\section*{Smoothing of a split surface: what a finite scan area does to the $t^{-1/4}$ law}

\subsection*{The law and the assumption I want to test}

Surface diffusion damps a height mode of wavenumber $q$ as $\exp(-Bq^4t)$. For an isotropic initial spectrum that is flat at long wavelengths, with plateau value $W$, the late mean-square roughness is
\begin{equation}
\sigma_\infty^2(t)=\frac{W}{8\sqrt{2\pi Bt}},
\label{eq:law}
\end{equation}
so the rms roughness falls as $t^{-1/4}$. The subscript marks the assumption I examine here: the roughness is evaluated over an unbounded area. A height map covers a finite area, and its roughness is taken about its own mean height. I want the first correction that this causes, and its size for an as-split silicon-on-insulator film annealed in argon at 1200~$^\circ$C.

My premises are small slopes, one isotropic and constant $B$, and no exchange of silicon with the gas. The height then obeys $\partial h/\partial t=-B\nabla^4h$. The initial surface is statistically homogeneous and isotropic, and $\langle h\rangle=0$, where angle brackets denote an average over an ensemble of equally prepared surfaces.

\subsection*{Where the assumption enters}

I fix the Fourier convention through the height covariance $G$ and the spectrum $S$:
\begin{equation}
G(r,t)=\langle h(\mathbf 0,t)\,h(\mathbf r,t)\rangle
=\int\frac{d^2q}{(2\pi)^2}\,S(q,t)\,e^{i\mathbf q\cdot\mathbf r}.
\end{equation}
The spectrum is quadratic in the amplitude, so it decays with twice the exponent:
\begin{equation}
S(q,t)=W e^{-2Bq^4t}=We^{-\ell^4q^4},\qquad \ell=(2Bt)^{1/4}.
\end{equation}
I call $\ell$ the smoothing length. I take the initial spectrum equal to $W$ at every $q$, so that the finite area is the one thing that changes below. Setting $r=0$ and substituting $u=q^2$ gives
\begin{equation}
G(0,t)=\frac{W}{2\pi}\int_0^\infty q\,e^{-\ell^4q^4}dq
=\frac{W}{4\pi}\int_0^\infty e^{-\ell^4u^2}du
=\frac{W}{8\sqrt{\pi}\,\ell^2}.
\label{eq:inf}
\end{equation}
With $\ell^2=\sqrt{2Bt}$ this is Eq.~(\ref{eq:law}).

The assumption sits in the lower limit of this integral. Every mode down to $q=0$ is counted as roughness at full weight. A wave much longer than the scan, however, shifts the whole map up or down, and subtracting the mean removes that shift.

To make this quantitative I evaluate the roughness on a disc of radius $a$ and area $A=\pi a^2$, cut from the height map. I subtract the mean height $m$ and leave any tilt in place:
\begin{equation}
m=\frac1A\int_A h\,d^2r,\qquad
s^2=\Big\langle\frac1A\int_A(h-m)^2d^2r\Big\rangle .
\end{equation}
Expanding the square gives
\begin{equation}
s^2=\sigma_\infty^2-\langle m^2\rangle .
\label{eq:split}
\end{equation}
So the quantity I need is the variance of the disc mean. Averaging a plane wave over the disc gives the form factor
\begin{equation}
F(qa)=\frac1A\int_A e^{i\mathbf q\cdot\mathbf r}d^2r
=\frac{2}{a^2}\int_0^a J_0(qr)\,r\,dr=\frac{2J_1(qa)}{qa},
\end{equation}
and therefore
\begin{equation}
s^2=\frac1{2\pi}\int_0^\infty q\,S(q,t)\,\bigl[1-F^2(qa)\bigr]dq .
\label{eq:weight}
\end{equation}
Equation~(\ref{eq:law}) follows when the bracket is replaced by 1. At small $qa$ the bracket is $q^2a^2/4$ to leading order, so the disc suppresses the slowest-decaying modes.

\subsection*{The first correction}

I write $\varepsilon=\ell/a$ and $x=qa$. The variance of the mean becomes
\begin{equation}
\langle m^2\rangle=\frac{W}{A}\,\Phi(\varepsilon),\qquad
\Phi(\varepsilon)=2\int_0^\infty\frac{J_1^2(x)}{x}\,e^{-\varepsilon^4x^4}dx .
\label{eq:phi}
\end{equation}
As $\varepsilon\to0$ the exponential tends to 1. Since $\int_0^\infty J_1^2(x)\,dx/x=1/2$, I get $\Phi(0)=1$. To first order the finite area therefore subtracts a constant:
\begin{equation}
s^2\simeq W\left[\frac1{8\sqrt{2\pi Bt}}-\frac1A\right].
\label{eq:first}
\end{equation}
The constant does not depend on time because the $q=0$ end of the spectrum does not decay. The first term shrinks while the second stays, so the relative correction grows during the anneal:
\begin{equation}
\delta_1=\frac{W/A}{\sigma_\infty^2}=\frac{8\sqrt{2\pi Bt}}{A}
=\frac{8}{\sqrt\pi}\,\varepsilon^2 .
\label{eq:delta}
\end{equation}

I can read this as a count of independent patches. The correlation area of the smoothed surface is
\begin{equation}
A_c=\frac{1}{G(0,t)}\int G(r,t)\,d^2r=\frac{W}{\sigma_\infty^2}=8\sqrt\pi\,\ell^2 ,
\end{equation}
and $\delta_1=A_c/A$. The disc holds $A/A_c$ patches, and the variance of its mean is the surface variance divided by that number. The leading term $W/A$ does not need the disc shape. For any fixed shape scaled up in size, Parseval's theorem gives $\int|F|^2d^2q/(2\pi)^2=1/A$, while the weight $|F|^2$ contracts onto $q=0$, where $S=W$.

\subsection*{How far the first term can be trusted}

The next term tells me whether $\delta_1$ is good enough for numbers. From Eq.~(\ref{eq:phi}), with $x=v/\varepsilon$,
\begin{equation}
1-\Phi(\varepsilon)=2\varepsilon\int_0^\infty
\left[\frac{v}{\varepsilon}J_1^2\!\left(\frac v\varepsilon\right)\right]
\frac{1-e^{-v^4}}{v^2}\,dv .
\end{equation}
At large argument $xJ_1^2(x)$ tends to $(1-\sin2x)/\pi$. It is bounded, and the factor beside the bracket is integrable, so the oscillating part drops out as $\varepsilon\to0$ by the Riemann--Lebesgue lemma. Integration by parts evaluates what remains:
\begin{equation}
\int_0^\infty\frac{1-e^{-v^4}}{v^2}dv
=4\int_0^\infty v^2e^{-v^4}dv=\Gamma(3/4).
\end{equation}
The relative loss of mean-square roughness, $\delta=\delta_1\Phi$, is then
\begin{equation}
\delta=1-\frac{s^2}{\sigma_\infty^2}
=\frac{8}{\sqrt\pi}\,\varepsilon^2
\left[1-\frac{2\,\Gamma(3/4)}{\pi}\,\varepsilon+o(\varepsilon)\right].
\label{eq:two}
\end{equation}
The exponential in Eq.~(\ref{eq:phi}) is below 1 for $x>0$, so $\Phi<1$ at any $t>0$. Hence $\delta_1$ is an upper bound on the loss.

\subsection*{Size in the argon anneal}

I use a model film. At 1200~$^\circ$C I assume $B=$ 0.0002~$\mu$m$^4$/s, and for the as-split surface I assume $W=$ 0.8~nm$^2\,\mu$m$^2$. The disc has a diameter of 10~$\mu$m. The numbers below belong to this model. $W$ sets the absolute roughness and cancels from $\delta$.

After 3600~s the smoothing length is 1.10~$\mu$m, so $\varepsilon=$ 0.219. The correlation area is 17.0~$\mu$m$^2$ against a disc area of 78.5~$\mu$m$^2$, which leaves 4.6 independent patches. The first correction is $\delta_1=$ 0.217. Equation~(\ref{eq:two}) without its remainder lowers this to 0.180, and numerical integration of Eq.~(\ref{eq:phi}) gives $\delta=$ 0.179.

Repeating this for a shorter and a longer anneal gives the following table, in which $\delta$ comes from the full integral.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $\ell$ ($\mu$m) & $\delta_1$ & $\delta$ & $\sigma_\infty$ (nm) & $s$ (nm)\\
\hline
900 & 0.775 & 0.108 & 0.0951 & 0.307 & 0.292\\
3600 & 1.10 & 0.217 & 0.179 & 0.217 & 0.196\\
14400 & 1.55 & 0.433 & 0.325 & 0.153 & 0.126\\
\hline
\end{tabular}
\end{center}

Each fourfold increase in time doubles $\delta_1$, as its $\sqrt t$ dependence requires. The disc makes the film look smoother than Eq.~(\ref{eq:law}) predicts, and the discrepancy widens as the anneal proceeds.

\subsection*{What this does to a fitted exponent and a fitted $B$}

I define the apparent exponent as $n=-d\ln s/d\ln t$. Differentiating Eq.~(\ref{eq:first}) gives
\begin{equation}
n=\frac{1}{4(1-\delta_1)}\simeq\frac14(1+\delta_1).
\end{equation}
A finite disc therefore steepens the decay even though every mode still follows $\exp(-Bq^4t)$. Between the last two rows of the table, the full values of $s$ give a mean exponent of 0.321, compared with $1/4$ for the unbounded surface. Reading that steeper slope as a new transport mechanism would be a mistake in this model.

The constant $B$ is biased as well. If I know $W$ and insert the disc reading $s$ into Eq.~(\ref{eq:law}), I obtain
\begin{equation}
B_{\rm app}=\frac{W^2}{128\pi\,t\,s^4}=\frac{B}{(1-\delta)^2}.
\end{equation}
At 3600~s this is 1.48 times the $B$ that I put in. The fourth power of $s$ turns a modest loss of roughness into a larger error in the kinetics.

The opposite limit shows where the steepening leads. When $\ell\gg a$, the surviving modes all have $qa\ll1$, and the bracket in Eq.~(\ref{eq:weight}) may be replaced by $q^2a^2/4$:
\begin{equation}
s^2\to\frac{Wa^2}{8\pi}\int_0^\infty q^3e^{-\ell^4q^4}dq
=\frac{Wa^2}{32\pi\ell^4}=\frac{Wa^2}{64\pi Bt}.
\end{equation}
On a fixed disc the rms roughness finally falls as $t^{-1/2}$, twice the exponent of the original law. The late-time limit and the large-area limit do not commute: the $t^{-1/4}$ law needs the area to go to infinity first.

The plot below shows the rms roughness $s$ of the model film against annealing time, from the full integral, together with $\sigma_\infty$ and the limit for $\ell\gg a$; the disc diameter is fixed at 10~$\mu$m, with $B=$ 0.0002~$\mu$m$^4$/s and $W=$ 0.8~nm$^2\,\mu$m$^2$. The disc roughness starts close to the $t^{-1/4}$ line, falls gradually below it, and joins the steeper $t^{-1/2}$ line at late times.

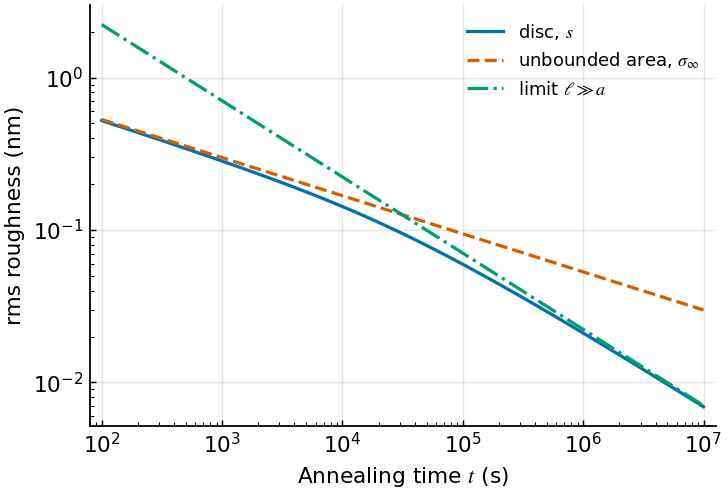

\subsection*{The area I need}

To keep the loss of mean-square roughness below a chosen fraction $p$, I can use the upper bound $\delta<\delta_1$. Setting $\delta_1=p$ gives a sufficient disc diameter
\begin{equation}
D_p=2\ell\left(\frac{8}{\sqrt\pi\,p}\right)^{1/2}.
\end{equation}
For $p=$ 0.02 after 3600~s, the model film needs $D_p=$ 32.9~$\mu$m. Since $D_p\propto t^{1/4}$, a disc chosen for the longest anneal in a series also meets the criterion for the shorter ones. With that choice, Eq.~(\ref{eq:law}) can be compared with disc roughness throughout the series, with the loss of mean square held below $p$.